The reaction field in the Fock and Kohn–Sham matrix: a two-site water model

A solute polarizes the continuum around it, and the induced charges act back on its electrons. We derive the term this adds to the Fock matrix, then check it in a model with two basis functions and two surface elements. At each "Predict", work out an answer before reading on.

1. Premises

Atomic units are used. The nuclei and the cavity are fixed, and the solvent is in equilibrium with the solute. The solute has a closed shell in a real orthonormal basis χ_μ. Its density matrix P is twice the projector on the occupied orbitals. The Hartree–Fock energy in vacuum is

E(P) = tr Ph + ½ tr P g(P) + V_NN,

g(P)_μν = Σ_λρ P_λρ [(μν|λρ) − ½(μλ|νρ)].

Here h is the one-electron matrix, V_NN the nuclear repulsion, and (μν|λρ) the repulsion between the distributions χ_μχ_ν and χ_λχ_ρ.

The cavity surface is divided into elements called tesserae, with charges q_k at points s_k. Nuclei of charge Z_i at R_i and the electrons produce there the potentials v = vᴺ + vᵉ:

vᴺ_k = Σ_i Z_i/|s_k − R_i|,   vᵉ_k = tr PV_k,

(V_k)_μν = V_μν(s_k) = −∫ χ_μ(r)χ_ν(r)/|r − s_k| d³r.

The electron's negative charge is included in V_k. In the conductor-like model the surface charges minimize

W = q·v + q·Sq/(2f),   f = (ε − 1)/ε,

where S is the symmetric, positive definite Coulomb matrix of the tesserae and ε > 1 is the relative permittivity.

Predict: what fraction of the interaction q·v remains in W at the minimum?

One half. The minimum has Sq = −fv, so the second term equals −½ q·v. The charges and the free energy are

q = Qv,   Q = −fS⁻¹,   G = E(P) + ½ v·Qv.   (1)

2. Differentiating the free energy

Split v into its two parts and define

j = Σ_k (Qvᴺ)_k V_k,   y = Σ_k (Qᵀvᴺ)_k V_k,

X(P) = Σ_k (Qvᵉ)_k V_k,   Y(P) = Σ_k (Qᵀvᵉ)_k V_k,

and U_NN = vᴺ·Qvᴺ. Then tr Pj = vᵉ·Qvᴺ couples the electrons to the charges induced by the nuclei, and tr Py = vᴺ·Qvᵉ couples the nuclei to the charges induced by the electrons. With tr PX = vᵉ·Qvᵉ, equation (1) becomes

G = tr P[h + ½(j + y)] + ½ tr P[g(P) + X(P)] + V_NN + ½U_NN.   (2)

The Fock matrix is the symmetric matrix F for which δG = tr F δP under symmetric changes δP.

Predict: does the ½ in (1) survive in F?

Since tr P g(δP) = tr δP g(P), the vacuum energy contributes h + g(P). The solvent energy changes by ½ δv·Qv + ½ v·Qδv, with δv_k = tr V_k δP. Therefore

F = h + g(P) + ½(j + y) + ½[X(P) + Y(P)].   (3)

Because S is symmetric, Q is symmetric, so y = j and Y = X. The two halves add:

F = h + g(P) + j + X(P) = h + g(P) + Σ_k q_k V_k.   (4)

The solvent term is the full potential energy of an electron in the field of the total charges q = Q(vᴺ + vᵉ).

An orbital rotation gives δP = AP − PA with A antisymmetric, so δG = tr A(PF − FP). Hence G is stationary when FP = PF. The charges in F depend on P, which makes this a self-consistent reaction field.

3. The smallest model

Represent water by two sites a distance d apart: A for the oxygen end and B for the two hydrogens merged. Each has one basis function and a core charge +1, and they share two electrons. All parameters are assumed, and the results belong to the model.

Let I be the 2 × 2 unit matrix, σz = diag(1, −1), and σx the matrix with ones off the diagonal and zeros on it. Take

h = −½Δσz − tσx,   with Δ > 0 and t > 0.

Keep the on-site repulsion (AA|AA) = (BB|BB) = U and set the other two-electron integrals to zero. Then g = ½U diag(n_A, n_B), where the populations n_A and n_B are the diagonal elements of P. One doubly occupied orbital gives

P = I + xσz + pσx,   p = √(1 − x²),

where the positive root has the lower energy because t > 0. Site A carries net charge −x, and the dipole moment is xd.

Centre the sites in a sphere of radius R > d/2, cut into two hemispherical tesserae. Their points lie at the poles on the molecular axis, with tessera 1 beside A. Thus S₁₂ = 1/(2R). For S₁₁ = S₂₂ take the central potential of a flat disc of area 2πR² with uniformly spread unit charge, which is √2/R.

Treat the site densities as points when computing surface potentials. With a = 1/(R − d/2) and b = 1/(R + d/2),

V₁ = −diag(a, b),   V₂ = −diag(b, a),   vᴺ = (a + b)(1, 1).

The vectors (1, 1) and (1, −1) are eigenvectors of S, with eigenvalues S₁₁ + S₁₂ and S₁₁ − S₁₂. Define

L = (a + b)²/(S₁₁ + S₁₂),   K = 2(a − b)²/(S₁₁ − S₁₂).

4. Two routes to the solvent term

First differentiate directly. Resolving v along the two eigenvectors gives, for arbitrary populations,

½ v·Qv = −¼fL(n_A + n_B − 2)² − ⅛fK(n_A − n_B)².

At n_A = 1 + x and n_B = 1 − x this equals −½fKx². Its derivatives with respect to n_A and n_B are −½fKx and +½fKx, so it adds −½fKxσz to F.

Predict: the matrix j is independent of x. How can (4) give a term proportional to x?

Part of X must cancel j. With vᵉ = −(a + b)(1, 1) − x(a − b)(1, −1), the definitions give

j = y = fL I,   X = Y = −fL I − ½fKxσz,   U_NN = −2fL.

The total charges are q₁ = −q₂ = fx(a − b)/(S₁₁ − S₁₂), and

Σ_k q_k V_k = j + X = −½fKxσz,

in agreement with the direct derivative. The solvent terms of (2) also add up correctly: 2fL + (−fL − ½fKx²) − fL = −½fKx².

5. Solving the model

Collecting terms,

G(x) = V_NN + ½U − Δx − 2tp + ½(U − fK)x²,

F = ½U I − ½[Δ − (U − fK)x]σz − tσx.

Predict: how is the commutator of F and P related to dG/dx?

Multiplying the matrices gives (FP − PF)_AB = p dG/dx. The self-consistent and the stationary points therefore coincide, at

Δ = 2tx/p + (U − fK)x.   (5)

For U > fK the curvature 2t/p³ + U − fK is positive. The slope is −Δ at x = 0 and tends to +∞ as x → 1, so there is a single minimum, with 0 < x < 1. Equation (5) is linear in f, which gives the solution in closed form with x as parameter:

f = (U + 2t/p − Δ/x)/K,

G = V_NN + ½U − ½Δx − t(p + 1/p).

This f increases with x, so stronger screening raises the dipole moment. At the solution F = ½U I − (t/p)(P − I). The occupied orbital is thus the lower one, with energy ½U − t/p, and the empty one has ½U + t/p.

6. Numbers

Assume d = 2 bohr, R = 4 bohr, Δ = 0.3 hartree, t = 0.25 hartree, U = 0.3 hartree and ε = 80. Then f = 0.9875, K = 0.156 hartree and L = 0.594 hartree, and U > fK holds.

Predict: if the ½ of (1) were wrongly kept in F, would the resulting density give a higher or a lower G?

Higher, because it solves (5) with f/2 in place of f and misses the minimum. In the table each density is inserted into the full G(x), and ΔG is measured from the minimum energy in vacuum.

The plot below shows ΔG against x for these parameters in vacuum, with f/2 in place of f, and with the full f = 0.9875. Each version of F leads to the minimum of its own curve, marked by a vertical line, and screening moves that minimum from x = 0.359 through 0.391 to 0.429. The table lists the values where the three lines cross the full G(x), whose minimum is reached only with the full solvent term of (4).

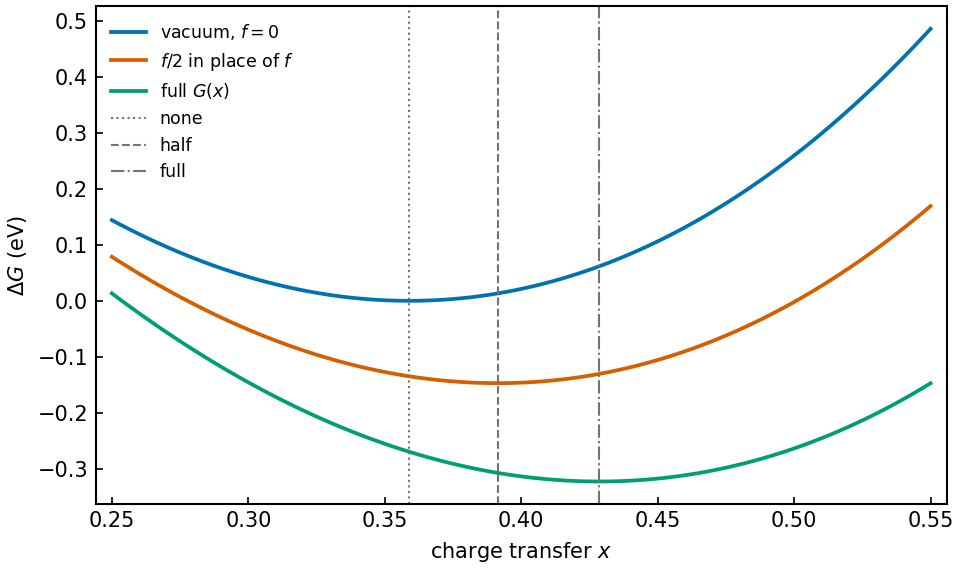

| Solvent term in F | x | Dipole (debye) | ΔG (eV) |
|---|---|---|---|
| none (vacuum density) | 0.359 | 1.82 | -0.269 |
| half | 0.391 | 1.99 | -0.307 |
| full, equation (4) | 0.429 | 2.18 | -0.322 |

At self-consistency tessera 1, beside the negative oxygen end, carries q₁ = 0.247 elementary charges. The solvent term lowers F_AA and raises F_BB by ½fKx = 0.0329 hartree. The orbital energies are −0.127 and 0.427 hartree.

7. Two last predictions

Predict: what changes in Kohn–Sham theory?

The term ½ tr P g(P) is replaced by ½ tr P J(P) + E_xc(P). Here J is the Coulomb part of g, and E_xc is a differentiable exchange-correlation energy with δE_xc = tr V_xc δP. The solvent energy in (1) is the same function of P, so

F_KS = h + J(P) + V_xc + Σ_k q_k V_k.

In the model, the assumed functional E_xc = −¼ηU(n_A² + n_B²) replaces U by (2 − η)U in G, F and (5). The choice η = 1 reproduces Hartree–Fock, and the solvent term is −½fKxσz for every η.

Predict: does (4) survive if w is added to Q₁₂ and subtracted from Q₂₁?

No. The quadratic form v·Qv is unchanged, so G and its derivative (3) are unchanged. But now j − y = −2w(a² − b²)σz, and Σ_k q_k V_k acquires the extra term −wx(a² − b²)I, which is absent from the derivative of G. For a nonsymmetric response, the charges in (4) must therefore be computed from the symmetric part ½(Q + Qᵀ).